\section*{Nanocrystal memory: comments on the threshold window and on Coulomb-limited filling}

\paragraph{The statements annotated.}
A planar stack runs from the channel to the gate: tunnel oxide of thickness $t_t$, one layer of dots of diameter $d$, control oxide of thickness $t_c$. There are $N_d$ dots per area, and each stores $n$ electrons of charge $-q$, with $q>0$. The comments derive the threshold shift
\begin{equation}
\Delta V_T=\frac{nqN_d}{\varepsilon_{ox}}\left(t_c+\lambda\frac d2\right),
\label{window}
\end{equation}
where $\lambda=\varepsilon_{ox}/\varepsilon_{dot}$ for a continuous layer and $\lambda=1$ for sparse spheres, and the gate interval between successive fillings of one dot,
\begin{equation}
V_{n+1}-V_n=\frac{q}{C_g}\left(1+\frac{\Delta_n}{E_C}\right),\qquad E_C=\frac{q^2}{C_\Sigma}.
\label{interval}
\end{equation}
Here $\Delta_n$ is the spacing between the orbital energies of electrons $n+1$ and $n$, $C_\Sigma$ is the total capacitance of the dot, and $C_g$ is its capacitance to the gate. Permittivities $\varepsilon$ are absolute, and SI units are used.

\paragraph{Comment 1. What is held fixed at threshold.}
The channel surface and the gate are treated as equipotential planes of area $A$, and the insulators as linear dielectrics. Threshold is defined by a fixed channel-side charge $Q_c$. The band bending and the work-function difference are then the same before and after storage, so they cancel from the shift. What remains is the change of the voltage $V$ across the insulating stack.

Green's reciprocity theorem gives this voltage. In the real state the channel is at zero, the gate is at $V$, and the dots carry the charge density $\rho$. In a test state the gate is at zero, the channel is at a voltage $v$, and there is no free charge in the stack. The test potential is $v f(\mathbf r)$, and the charge on the gate is $-Cv$, where $C$ is the capacitance of the stack. The theorem equates the two cross sums of charge times potential:
\begin{equation}
Q_c v+v\int\rho f\,d^3r=-CvV .
\end{equation}
At fixed $Q_c$, storage of charge therefore shifts the voltage by
\begin{equation}
\Delta V_T=-\frac1C\int\rho f\,d^3r=\frac{nqN_dA}{C}\,\langle f\rangle ,
\label{recip}
\end{equation}
where $\langle f\rangle$ is the average of $f$ over the stored charge. Negative charge gives a positive shift.

\paragraph{Comment 2. Where the half diameter comes from, and which permittivity goes with it.}
First let the dots form a continuous slab of permittivity $\varepsilon_{dot}$. The displacement in the test state is uniform, so voltage drops add as thickness over permittivity:
\begin{equation}
\frac AC=\frac{t_c}{\varepsilon_{ox}}+\frac d{\varepsilon_{dot}}+\frac{t_t}{\varepsilon_{ox}},\qquad
f_{mid}=\frac CA\left(\frac{t_c}{\varepsilon_{ox}}+\frac d{2\varepsilon_{dot}}\right).
\end{equation}
Inside the slab $f$ is linear. Charge distributed symmetrically about the midplane thus has $\langle f\rangle=f_{mid}$. Insertion in \eqref{recip} cancels $C$ and gives \eqref{window} with $\lambda=\varepsilon_{ox}/\varepsilon_{dot}$.

Now let the dots be separate spheres in oxide, and keep the lowest order in $N_d$. Then $C=\varepsilon_{ox}A/t$, with
\begin{equation}
t=t_t+d+t_c .
\end{equation}
Each sphere sits in the uniform test field, and the fields that its polarisation induces in the two planes are left out. The field inside such a sphere is uniform and equals the applied field times $3\varepsilon_{ox}/(2\varepsilon_{ox}+\varepsilon_{dot})$. The potential inside is the centre value plus a part odd about the centre. For a charge density with inversion symmetry the odd part averages to zero, whatever $\varepsilon_{dot}$ is. The centre value is that of the undisturbed linear potential,
\begin{equation}
\langle f\rangle=\frac{t_c+d/2}{t},
\end{equation}
and \eqref{recip} gives \eqref{window} with $\lambda=1$. The two forms differ because a slab forces the whole displacement through the dot material, while in the sparse array the voltage is set by the oxide between the dots. The remaining comments use sparse spheres.

\paragraph{Comment 3. How much of the gate voltage reaches a dot.}
Exchange the roles of the planes: ground the channel and put $V_G$ on the gate, counted from the voltage at which the oxide field vanishes for empty dots. The argument of Comment 2 gives the mean potential seen by an electron in a neutral dot as $\beta V_G$, with
\begin{equation}
\beta=\frac zt,\qquad z=t_t+\frac d2 .
\label{lever}
\end{equation}
In a capacitance description, a neutral dot coupled to a grounded channel and to the gate has the potential $(C_g/C_\Sigma)V_G$. Hence
\begin{equation}
C_g=\beta C_\Sigma .
\end{equation}
The gate capacitance is thereby fixed once $C_\Sigma$ is known.

\paragraph{Comment 4. What stands behind $C_\Sigma\approx2\pi\varepsilon_{ox}d$.}
A conducting sphere of radius $a=d/2$ in unbounded oxide has the capacitance $4\pi\varepsilon_{ox}a=2\pi\varepsilon_{ox}d$. A semiconductor dot differs in two ways: its charge is spread through the interior, and the two planes are near.

Take the interior first. Let two electrons of opposite spin share the ground orbital of a spherical well with impenetrable walls, $\psi\propto\sin(\pi r/a)/r$. With $u=r/a$, the fraction of one electron's charge inside the radius $r$ is
\begin{equation}
P(u)=\int_0^u2\sin^2(\pi u')\,du'=u-\frac{\sin2\pi u}{2\pi}.
\end{equation}
The interaction energy of two identical charge distributions is $\int\varepsilon E^2d^3r$, where $E$ is the field of one of them. Gauss's law gives $E=qP/(4\pi\varepsilon r^2)$ in magnitude, with $P=1$ outside. The exterior contributes $q^2/(4\pi\varepsilon_{ox}a)$. The interior contributes $q^2\kappa/(4\pi\varepsilon_{dot}a)$, where
\begin{equation}
\kappa=\int_0^1\frac{P^2}{u^2}\,du
=1-\frac{\mathrm{Si}(2\pi)}{\pi}+\frac{\mathrm{Si}(4\pi)}{2\pi}.
\end{equation}
To obtain the closed form, expand the square and integrate the term in $\sin^2$ by parts; $\mathrm{Si}$ is the sine integral. Its value is $\kappa=$ 0.786.

Now take the planes. Seen from outside, one electron is a point charge at the centre. The grounded planes return image charges of opposite sign at the distances $2z$ and $2mt\pm2z$, and of equal sign at $2mt$ on both sides, for $m=1,2,\dots$. Each group of given $m$ has zero net charge. The images lower the repulsion energy by $q^2\Lambda/(4\pi\varepsilon_{ox})$, where
\begin{equation}
\begin{aligned}
\Lambda&=\frac1{2z}+\frac1{2t}\sum_{m=1}^{\infty}\left(\frac1{m-\beta}+\frac1{m+\beta}-\frac2m\right)\\
&=-\frac1{2t}\left[2\gamma+\psi(\beta)+\psi(1-\beta)\right].
\end{aligned}
\end{equation}
The second line uses $\psi(1+x)=-\gamma+\sum_m[1/m-1/(m+x)]$ and $\psi(1+\beta)=\psi(\beta)+1/\beta$, with $\psi$ the digamma function and $\gamma$ Euler's constant. The image potential may be taken at the centre: a dielectric sphere leaves the spherical part of an external potential unchanged, and a spherical charge senses that part alone. Images of the sphere's induced multipoles are left out, as in Comment 2. The sum of the three contributions is
\begin{equation}
E_C=\frac{q^2}{4\pi\varepsilon_{ox}}\left[\frac2d\left(1+\kappa\frac{\varepsilon_{ox}}{\varepsilon_{dot}}\right)-\Lambda\right]=\frac{q^2}{C_\Sigma}.
\label{charging}
\end{equation}
The interior term raises the energy above $q^2/(2\pi\varepsilon_{ox}d)$, and the image term lowers it.

\paragraph{Comment 5. Why the interval is $q/C_g$, and when it is longer.}
Let every pair of electrons in a dot repel with the same energy $E_C$; this is the constant-interaction premise. Let the $i$th electron occupy an orbital of energy $\epsilon_i$, which includes the electron's own polarisation energy. For fixed charge on the other dots,
\begin{equation}
E(n)=\sum_{i=1}^n\epsilon_i+\frac{n(n-1)}2E_C-nq\beta V_G .
\end{equation}
The cost of the $n$th electron is the difference
\begin{equation}
\mu_n=E(n)-E(n-1)=\epsilon_n+(n-1)E_C-q\beta V_G .
\end{equation}
The dot exchanges electrons with the channel, whose electrochemical potential $\mu_{ch}$ is fixed, and not with the gate. At zero temperature the $n$th electron enters at the gate voltage $V_n$ for which $\mu_n=\mu_{ch}$. Subtraction of two such conditions gives
\begin{equation}
V_{n+1}-V_n=\frac{E_C+\Delta_n}{q\beta},\qquad \Delta_n=\epsilon_{n+1}-\epsilon_n .
\end{equation}
With $E_C=q^2/C_\Sigma$ and $C_g=\beta C_\Sigma$ this is \eqref{interval}. The interval equals $q/C_g$ when the next electron finds a place at the same orbital energy, as the second electron does with reversed spin. When a new orbital must be opened, the level spacing is paid as well, and the gate must supply it through the same factor $\beta$.

For the well of Comment 4 with effective mass $m^*$, the orbital above the ground orbital has the radial function $j_1(\chi r/a)$, where $\chi$ is the first positive zero of $j_1$. If the polarisation energy is taken to be the same in both orbitals, the third electron pays
\begin{equation}
\Delta_2=\frac{\hbar^2(\chi^2-\pi^2)}{2m^*a^2}.
\end{equation}

\paragraph{Comment 6. What the other dots add.}
Between two fillings of a given dot, let every other dot also gain one electron. Smear these electrons into a sheet of charge $-qN_d$ per area that leaves out the cell of the dot considered. They raise the cost of its next electron by some $W>0$, since like charges between grounded planes repel. Filling in the omitted cell can thus only increase the energy, and $W$ is smaller than the value for the full sheet. For the full sheet, let $\phi$ be the magnitude of its potential. The fields on its two sides are $\phi/z$ and $\phi/(t-z)$, and Gauss's law requires $\varepsilon_{ox}[\phi/z+\phi/(t-z)]=qN_d$. Therefore
\begin{equation}
0<W<\frac{q^2N_d}{\varepsilon_{ox}}\,\frac{z(t-z)}t .
\end{equation}
Division by $q\beta$ converts this into gate voltage, and $t-z=t_c+d/2$:
\begin{equation}
0<\frac W{q\beta}<\frac{qN_d}{\varepsilon_{ox}}\left(t_c+\frac d2\right).
\end{equation}
The right-hand side is the threshold shift of one electron per dot. Filling the array thus stretches each interval by less than one threshold step.

\paragraph{Comment 7. What ``much larger than $kT$'' has to deliver.}
Consider the first two electrons, in one orbital with two spin states, and let the third lie too high to enter the statistics. Keep the charge on the other dots fixed. Measure the gate voltage from the midpoint of $V_1$ and $V_2$, in units of $q/C_g$, and call it $x$. With $y=E_C/kT$, the weights of zero, one and two electrons are
\begin{equation}
e^{-y/2-yx},\qquad 2,\qquad e^{-y/2+yx}.
\end{equation}
The factor 2 counts the spin states of the single electron. The mean number and its slope at the centre of the plateau are
\begin{equation}
\bar n=1+\frac{e^{-y/2}\sinh yx}{1+e^{-y/2}\cosh yx},\qquad
\left.\frac{d\bar n}{dx}\right|_{x=0}=\frac y{1+e^{y/2}} .
\label{plateau}
\end{equation}
A flat plateau has slope zero, and a straight ramp of one electron per interval has slope one. The slope in \eqref{plateau} tends to zero as $y\to\infty$. Its $y$-derivative has the sign of $1+e^{y/2}(1-y/2)$, which is negative for $y\ge4$, so cooling flattens the plateau from there on. The exponent contains $E_C/2kT$, because at the plateau centre both neighbouring charge states lie $E_C/2$ above the occupied one.

\paragraph{Comment 8. Numbers for Ge dots in SiO$_2$.}
Take $d=$ 5 nm, $t_t=$ 4 nm, $t_c=$ 10 nm, $N_d=$ 2 × 10¹¹ cm$^{-2}$ and $T=$ 300 K. The static relative permittivity of Ge is 16.2 (compiled value, Ioffe Institute), used here for the dot. The relative permittivity of the oxide is assumed to be 3.9, and the effective mass is assumed to be 0.2 free-electron masses. The results are those of this model.

The dots cover a fraction 0.039 of the plane, and the sparse form of \eqref{window} is used. One electron per dot shifts the threshold by 0.116 V, and two by 0.232 V. The continuous-layer form would give 0.197 V for two, which is less because $\varepsilon_{dot}>\varepsilon_{ox}$.

Equation \eqref{charging} gives $E_C=$ 144 meV, against 148 meV for the isolated conducting sphere. The interior and image terms nearly cancel here, and the two energies agree within one twentieth. The gate reaches the dot with $\beta=$ 0.342, so $C_g=$ 3.80 × 10⁻¹⁹ F and the second electron follows the first after $q/C_g=$ 0.421 V. For the third electron the level spacing is 315 meV, and the interval grows to 1.34 V. If the whole array fills together, each interval is longer by less than 0.116 V.

At this temperature $E_C/kT=$ 5.58. The slope at the plateau centre is 0.323 electrons per interval, against 1.25 at $x=1/2$: the staircase is visible but rounded. The central slope falls to $1/10$ at $E_C/kT=$ 8.97, which for this dot means cooling to 187 K.

The plot below shows the mean number $\bar n$ of \eqref{plateau} against the gate voltage $x$ for this dot at 300 K, at 187 K and in the limit of zero temperature, with the charge on the other dots held fixed. At 300 K the plateau at one electron is only a sloping shoulder; cooling flattens it and sharpens the steps near $x=\pm1/2$.

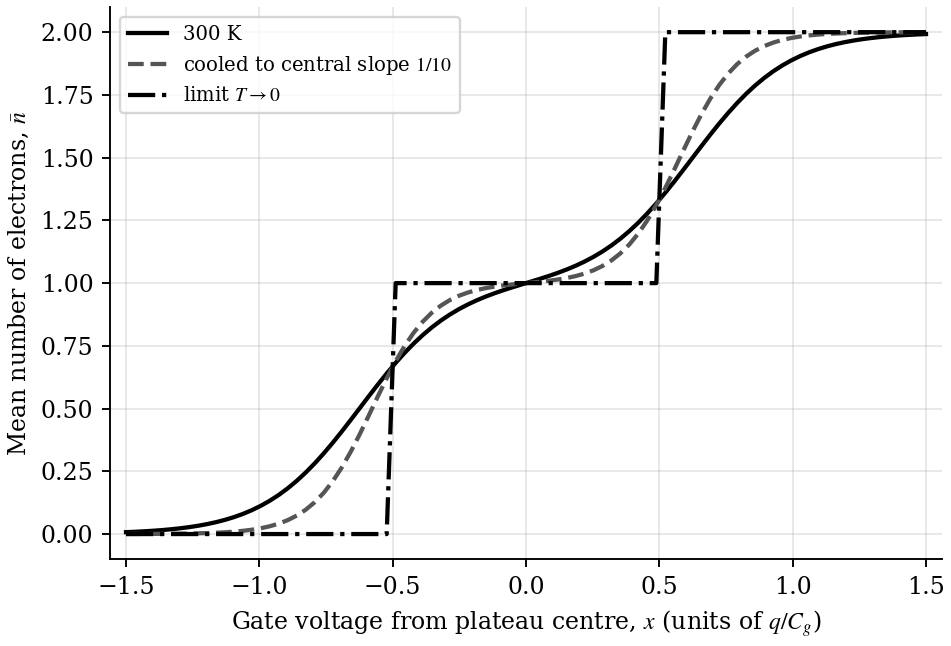

